# Constitutional supersaturation in SiC solution growth: effects of the gradient, temperature, solvent and stirring

A SiC seed touches the top of a carbon-bearing solution, and the liquid gets hotter with distance from the seed by 10 K per centimetre. The crystal grows with a planar front. **If one condition is changed at a time, does the front move towards constitutional supersaturation or away from it, and by how much?** Four changes are considered:

1. The temperature gradient is halved.
2. The interface is made 50 K hotter at the same gradient.
3. A solvent with five times the carbon solubility is used.
4. Stronger stirring halves the thickness of the diffusion layer.

## The limit

Let $z$ be the distance from the front into the liquid, $v>0$ the growth rate and $G=dT/dz>0$ the uniform gradient in the liquid. Concentrations are moles of carbon per volume: $C_s$ in the crystal, $C(z)$ in the liquid and $C_L=C(0)$ at the front, with $C_s>C_L$.

The premises are:

- Growth is steady, and the front is in local equilibrium, so $C_L=C_{eq}(T_i)$ at the interface temperature $T_i$.
- Carbon moves by diffusion alone, with uniform diffusivity $D$, through a layer of thickness $\delta$. The liquid in this layer is at rest relative to the crystal.
- Beyond the layer, stirring holds the concentration at $C_b$, with $C_L<C_b<C_s$.

In the frame of the moving front, carbon conservation in the layer and at the front reads

$$D\,C''+v\,C'=0,\qquad v\,(C_s-C_L)=D\,C'(0).$$

The second equation says that the crystal takes up more carbon than the liquid it replaces contained, and diffusion supplies the difference. The solution is

$$C(z)=C_L+(C_s-C_L)\left(1-e^{-vz/D}\right).$$

The layer is constitutionally supersaturated if $C(z)>C_{eq}(T(z))$ somewhere at $0<z\le\delta$. A small bump on the front can then reach into liquid whose undisturbed carbon content exceeds equilibrium.

Both curves start at $C_L$, so their initial slopes are compared. The carbon profile starts with slope $v(C_s-C_L)/D$, the equilibrium curve with slope $G\,dC_{eq}/dT$. Supersaturation is avoided if

$$v\le v^*=\frac{D\,G\,(dC_{eq}/dT)}{C_s-C_L},$$

with $D$ and the derivative taken at $T_i$. The initial slopes decide the matter for the whole layer if $C_{eq}(T)$ is straight or curves upwards: $C(z)$ curves downwards and stays below its tangent, while $C_{eq}$ stays on or above its own.

## A model solution

The temperature dependences are modelled by

$$C_{eq}=C_0\,e^{-\frac{H}{R}\left(\frac1T-\frac1{T_0}\right)},\qquad D=D_0\,e^{-\frac{E}{R}\left(\frac1{T_i}-\frac1{T_0}\right)}.$$

Here $R$ is the gas constant, and $C_s$ is taken as independent of temperature. The first expression gives $dC_{eq}/dT=HC_{eq}/(RT^2)$. Its second derivative is positive when $H>2RT$, which the parameters below satisfy.

| Assumed model parameter | Value |
|---|---|
| Initial interface temperature $T_0$ | 2000 K |
| Carbon in the crystal $C_s$ | 80000 mol/m³ |
| Carbon solubility $C_0$ at $T_0$ | 4000 mol/m³ |
| Heat of solution $H$ | 150 kJ/mol |
| Diffusivity $D_0$ at $T_0$ | 10⁻⁴ cm²/s |
| Activation energy of diffusion $E$ | 50 kJ/mol |
| Layer thickness $\delta$ | 0.5 mm |
| Carbon excess $C_b-C_L$ | 6 mol/m³ |

The solubility slope is 18.0 mol/(m³ K), and the limit $v^*$ is 2.37 nm/s.

The actual growth rate follows from setting $C(\delta)=C_b$:

$$v=\frac{D}{\delta}\ln\frac{C_s-C_L}{C_s-C_b}.$$

This gives 1.58 nm/s. The ratio $S=v/v^*$ is 0.665, so the starting condition is free of constitutional supersaturation. All numerical results below belong to this model.

## Change 1: half the gradient

**Reasoning.** The limit is proportional to $G$, so it halves. The growth rate does not contain $G$ when $T_i$, $C_b$ and $\delta$ are held. The ratio $S$ therefore doubles.

**Calculation.** At 5 K/cm the limit is 1.19 nm/s, while the crystal still grows at 1.58 nm/s. Now $S$ is 1.33, and the layer is constitutionally supersaturated. The carbon profile is the same as before; the equilibrium curve has become too flat to stay above it.

Halving the gradient from 10 to 5 K/cm moves the equilibrium curve from above the carbon profile to below it, throughout the layer beyond the front itself. The figure shows these concentrations relative to $C_L$, with $T_i$ held at 2000 K, $\delta$ at 0.5 mm and $C_b-C_L$ at 6 mol/m³.

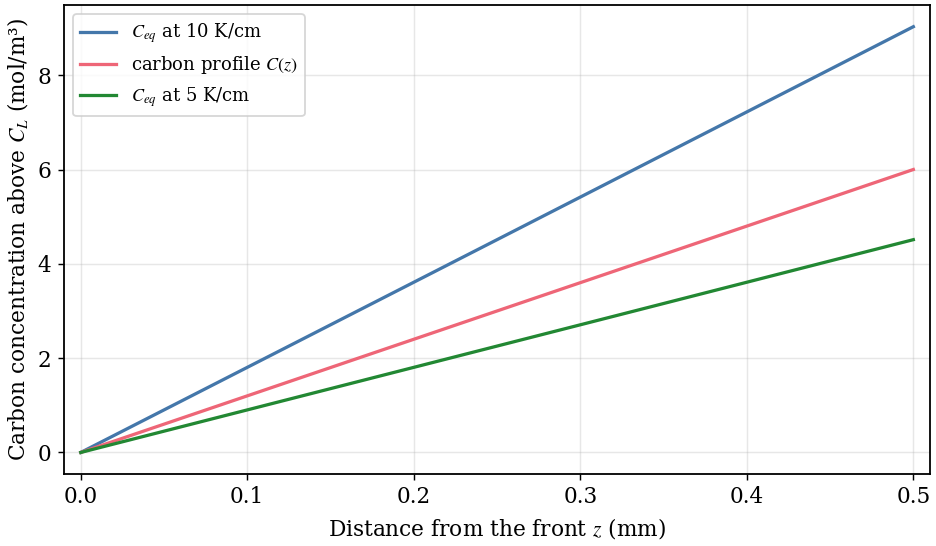

## Change 2: a hotter interface

**Reasoning.** Heating raises $D$ and $C_L$. It also raises the solubility slope, because $H>2RT$, and it reduces $C_s-C_L$. The limit therefore rises. Differentiating $\ln v^*$ at constant $G$ gives the size:

$$\frac{d\ln v^*}{dT_i}=\frac{1}{RT_i^2}\left(E+\frac{H\,C_s}{C_s-C_L}\right)-\frac{2}{T_i}.$$

At $T_0$ this is 0.525 percent per kelvin. Holding that rate constant over 50 K predicts a factor of 1.30.

**Calculation.** With every quantity evaluated at the new temperature, the limit is 3.07 nm/s, a factor of 1.29. This is the response of the limit. The growth rate also depends on how $C_b$ is adjusted to the new $C_L$, so $S$ needs that further information.

## Change 3: a solvent with five times the solubility

**Reasoning.** Let $C_0$ rise by a factor $f>1$ while $H$, $D$, $T_i$ and $G$ stay the same. The solubility slope rises by $f$. The carbon difference in the denominator shrinks as well, so the limit rises by more than $f$:

$$\frac{v^*_{new}}{v^*}=f\,\frac{C_s-C_L}{C_s-fC_L},\qquad fC_L<C_s.$$

**Calculation.** For $f=5$ the factor is 6.33, and the limit becomes 15.0 nm/s. The part beyond five comes from the smaller amount of carbon that diffusion must deliver per volume of crystal.

## Change 4: stronger stirring

**Reasoning.** The thickness $\delta$ does not appear in $v^*$, so the limit stays put when $T_i$ and $G$ are held. The growth rate is proportional to $1/\delta$ at fixed $C_L$ and $C_b$, so it doubles. Stirring brings carbon to the front faster and thereby uses up the margin.

**Calculation.** The growth rate rises to 3.16 nm/s against the unchanged limit of 2.37 nm/s. The ratio becomes 1.33, the same as after halving the gradient, and the layer is constitutionally supersaturated.

The limit also gives the remedy. Solving $v=v^*$ for the gradient yields

$$G_{min}=\frac{v\,(C_s-C_L)}{D\,(dC_{eq}/dT)}.$$

To keep the faster growth without constitutional supersaturation, the model needs a gradient of at least 13.3 K/cm at the same interface temperature.